Dear colleague,

For a given end-to-end voltage drop, a supply rail of uniform thickness needs the least metal when its width follows the square root of the local current. If the load is uniform and the rail is fed at one end, this taper occupies 8/9 of the area of a constant-width rail with the same drop. Below I derive both statements, work out what happens when the width may not fall below a set minimum, and finish with a backside rail.

## Premises and conventions

The rail runs from its feed at $x=0$ to its far end at $x=L$. Its thickness $t$ and resistivity $\rho$ are the same everywhere, and $\rho$ does not depend on the width $w(x)$. The current is steady, flows along $x$, and is spread evenly over each cross-section.

The loads draw prescribed currents, whatever the local voltage. Charge conservation then fixes the current $I(x)$ in the rail: it is the sum of all load currents drawn beyond $x$. Changing the width does not change $I(x)$. I take $I$ to be bounded, and positive for $0\le x<L$.

The drop $V$ is the potential at the feed minus the potential at the far end, in this rail alone; the return path is not included. The metal area $A$ is the area seen from above. Since $t$ is uniform, least area also means least metal volume.

A slice of length $dx$ has resistance $\rho\,dx/(t\,w)$. Ohm's law and summation over the slices give

$$V=\frac{\rho}{t}\int_0^L\frac{I(x)}{w(x)}\,dx,\qquad A=\int_0^L w(x)\,dx .$$

Because $I\ge 0$, the potential never rises on the way from the feed, so $V$ is the largest drop anywhere on the rail. The task is to minimise $A$ at fixed $V$ over piecewise continuous widths that are positive for $0\le x<L$ and make both integrals finite.

## Where the square root comes from

Suppose you add a small width $\delta w$ over a short length $dx$. The area grows by $\delta w\,dx$, and to first order the drop falls by

$$\frac{\rho}{t}\,\frac{I}{w^2}\,\delta w\,dx .$$

The reduction in drop per unit of added area is therefore $\rho I/(t w^2)$. If this were larger at one place than at another, moving a little metal to the first place would lower the drop at unchanged area. At an optimum $I/w^2$ must be the same all along the rail, which means $w\propto\sqrt I$.

This argument finds the candidate. The next step proves that it is the minimum among all permitted widths, including those far from it.

## Proof of the minimum

For any positive constant $k$, expanding the square shows that

$$w+\frac{k^2I}{w}=2k\sqrt I+\frac{(w-k\sqrt I)^2}{w}.$$

Integrate along the rail and define

$$S=\int_0^L\sqrt{I(x)}\,dx .$$

The integral of $I/w$ equals $tV/\rho$, so

$$A+k^2\frac{tV}{\rho}=2kS+\int_0^L\frac{(w-k\sqrt I)^2}{w}\,dx .$$

Now choose

$$k=\frac{\rho S}{tV}.$$

With this choice $k^2tV/\rho=kS$, and the equation becomes

$$A=\frac{\rho S^2}{tV}+\int_0^L\frac{(w-k\sqrt I)^2}{w}\,dx .$$

The first term contains only prescribed quantities. The second cannot be negative. Hence

$$A\ge A_{\min}=\frac{\rho}{tV}\left(\int_0^L\sqrt I\,dx\right)^2 .$$

Equality requires $w=k\sqrt I$ wherever both sides are continuous. This width does have the prescribed drop, since

$$\frac{\rho}{t}\int_0^L\frac{I}{k\sqrt I}\,dx=\frac{\rho S}{tk}=V .$$

The square-root taper is thus the minimum, and it is unique apart from the values assigned at isolated points. The remaining integral is the exact excess area of any other rail with the same drop.

The bound also tells you how to use a drop budget. Since $A_{\min}\propto 1/V$, a rail that stays below the allowed drop needs more metal than the optimum that uses the whole allowance.

## Comparison with constant width, for any load

For a constant width $w_c$, the drop equation gives

$$w_c=\frac{\rho}{tV}\int_0^L I\,dx,\qquad A_c=w_cL .$$

Let angle brackets denote the average over the length of the rail. Dividing the two areas gives

$$\frac{A_{\min}}{A_c}=\frac{\langle\sqrt I\rangle^2}{\langle I\rangle}=1-\frac{\langle I\rangle-\langle\sqrt I\rangle^2}{\langle I\rangle}.$$

The numerator of the last fraction is the variance of $\sqrt I$ along the rail. The fractional saving is that variance divided by the mean current. A single load at the far end makes $I$ constant, and the saving is then zero. Resistivity, thickness and drop cancel from the ratio.

## Uniform load fed at one end

Let the total current $I_0$ enter at $x=0$ and be drawn off evenly along the length. With $u=1-x/L$, the fraction of the length still ahead,

$$I=I_0u .$$

Since $dx=-L\,du$, the required integral is

$$S=L\sqrt{I_0}\int_0^1\sqrt u\,du=\frac{2}{3}L\sqrt{I_0}.$$

Inserting $S$ into $k$ and $A_{\min}$ gives

$$w(x)=w_0\sqrt{1-\frac{x}{L}},\qquad w_0=\frac{2\rho I_0L}{3tV},\qquad A_{\min}=\frac{4\rho I_0L^2}{9tV}.$$

The constant-width rail has $\int_0^L I\,dx=I_0L/2$, so

$$w_c=\frac{\rho I_0L}{2tV},\qquad A_c=\frac{\rho I_0L^2}{2tV}.$$

The ratios are

$$\frac{A_{\min}}{A_c}=\frac{8}{9},\qquad \frac{w_0}{w_c}=\frac{4}{3}.$$

The optimum is wider at the feed by one third, yet it saves one ninth of the area.

### Why a straight taper to a point gains nothing

It may seem natural to make the width proportional to the current, so that the current density is uniform. To test this, take $w=w_pu^p$ with $-1<p<2$, the range in which both integrals are finite. Then

$$V=\frac{\rho I_0L}{t w_p}\,\frac{1}{2-p},\qquad A=\frac{w_pL}{1+p}.$$

Eliminating $w_p$ gives

$$A=\frac{\rho I_0L^2}{tV}\,\frac{1}{(1+p)(2-p)},\qquad (1+p)(2-p)=\frac94-\left(p-\frac12\right)^2 .$$

The area is least at $p=1/2$, in agreement with the proof. It has the same value at $p=0$ and $p=1$. A straight taper to a point therefore needs as much metal as a constant-width rail.

The marginal argument shows where each design misplaces metal. In the constant-width rail $I/w^2\propto u$, so metal is worth most near the feed. In the straight taper $I/w^2\propto 1/u$, so metal is worth most near the far end. The two designs err in opposite directions.

### Drop and current density along the rail

Integrating from the feed to the point labelled by $u$ gives the local drops

$$V_{\text{taper}}=V\left(1-u^{3/2}\right),\qquad V_{\text{constant}}=V\left(1-u^2\right).$$

For $0<u<1$ we have $u^{3/2}>u^2$, so every load between the ends sees a smaller drop on the tapered rail.

The current density in the taper is $I/(tw)=(I_0/tw_0)\sqrt u$. Its largest value, at the feed, is $I_0/(tw_0)$. The constant-width rail has the value $I_0/(tw_c)$ there. The taper thus lowers the peak current density to 3/4 of the constant-width value.

## A minimum width

The ideal taper ends in a point, and its slope $dw/dx=-w_0/(2L\sqrt u)$ diverges there. This conflicts with the premise that current flows along $x$. A minimum width $m$, with $0<m<w_c$, removes the point.

Return to $w+k^2I/w$, now with $k$ to be found from the drop. Its derivative with respect to $w$ is $1-k^2I/w^2$, which is negative below $k\sqrt I$ and positive above it. Under the condition $w\ge m$, the least value at each point is reached at

$$w=\max\left(m,\,k\sqrt I\right).$$

This width therefore minimises $A+k^2tV/\rho$ among all permitted widths. Among those with the same $V$, it minimises $A$. The best rail follows the square root until it reaches the minimum width, and then continues at that width.

For the uniform load, let $W=k\sqrt{I_0}$ be the feed width and $z=m/W$. The width is $W\sqrt u$ for $u\ge z^2$ and $Wz$ for $u\le z^2$. The two integrals become

$$V=\frac{\rho I_0L}{tW}\left[\int_{z^2}^1\sqrt u\,du+\int_0^{z^2}\frac{u}{z}\,du\right]=\frac{\rho I_0L}{tW}\,\frac{4-z^3}{6},$$

$$A=WL\left[\int_{z^2}^1\sqrt u\,du+\int_0^{z^2}z\,du\right]=WL\,\frac{2+z^3}{3}.$$

Using $w_c=\rho I_0L/(2tV)$, the first equation gives $W=w_c(4-z^3)/3$. Multiplication by $z$ yields the equation for $z$, and insertion of $W$ into the area yields the cost:

$$\frac{m}{w_c}=\frac{z(4-z^3)}{3},\qquad \frac{A}{A_c}=\frac{(4-z^3)(2+z^3)}{9}=1-\frac{(1-z^3)^2}{9}.$$

The right side of the first equation has derivative $4(1-z^3)/3$, which is positive for $0\le z<1$. It rises from 0 to 1, so each permitted $m$ gives one $z$. As $m\to0$ the area ratio tends to 8/9, and as $m\to w_c$ it tends to 1. For small $z$ the minimum width adds $2z^3/9$ to the ratio at leading order, so the saving changes by the third power of $z$.

## Illustration: a backside rail

Take a model of a backside copper rail, 50 µm long and fed at one end with 1 mA that is drawn off uniformly. Its thickness is 0.5 µm, the drop is set to 2 mV, and the minimum width is 0.2 µm. The resistivity is an assumed 20 Ω nm, so the widths and areas below belong to this model and are not measured properties of copper.

The constant-width formula gives $w_c$ = 0.500 µm. The equation for the minimum-width rail then has the solution $z$ = 0.302, and the formulas above give:

| Rail | Feed width (µm) | Area (µm²) | Area relative to constant width | Current density at feed (mA/µm²) |
|---|---:|---:|---:|---:|
| Constant width | 0.500 | 25 | 1 | 4 |
| Ideal square-root taper | 0.667 | 22.2 | 0.889 | 3 |
| Taper with minimum width | 0.662 | 22.4 | 0.895 | 3.02 |

The last rail follows the square root over the first 45.4 µm and keeps its minimum width over the remaining 4.56 µm. Its steepest change of width, just before the straight section, is $W/(2Lz)$ = 0.0219 µm per µm of length. It saves 10.5% of the constant-width area, compared with 11.1% for the ideal taper, at the same end-to-end drop.

The minimum width $m$ is varied below, and the best area for each value is plotted relative to the constant-width area, with the length held at 50 µm, the current at 1 mA, the thickness at 0.5 µm, the resistivity at 20 Ω nm and the drop at 2 mV. The area stays close to that of the ideal taper while $m$ is small, and climbs towards the constant-width value as $m$ approaches $w_c$ = 0.500 µm.

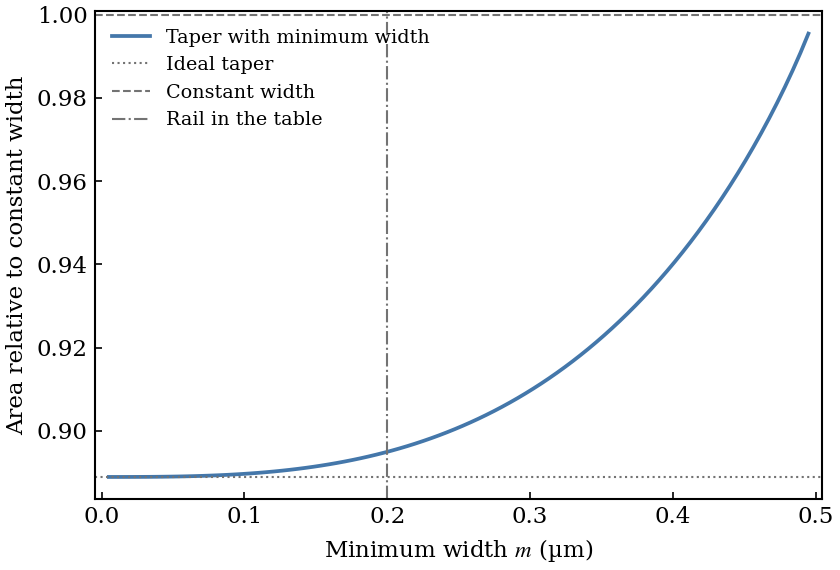

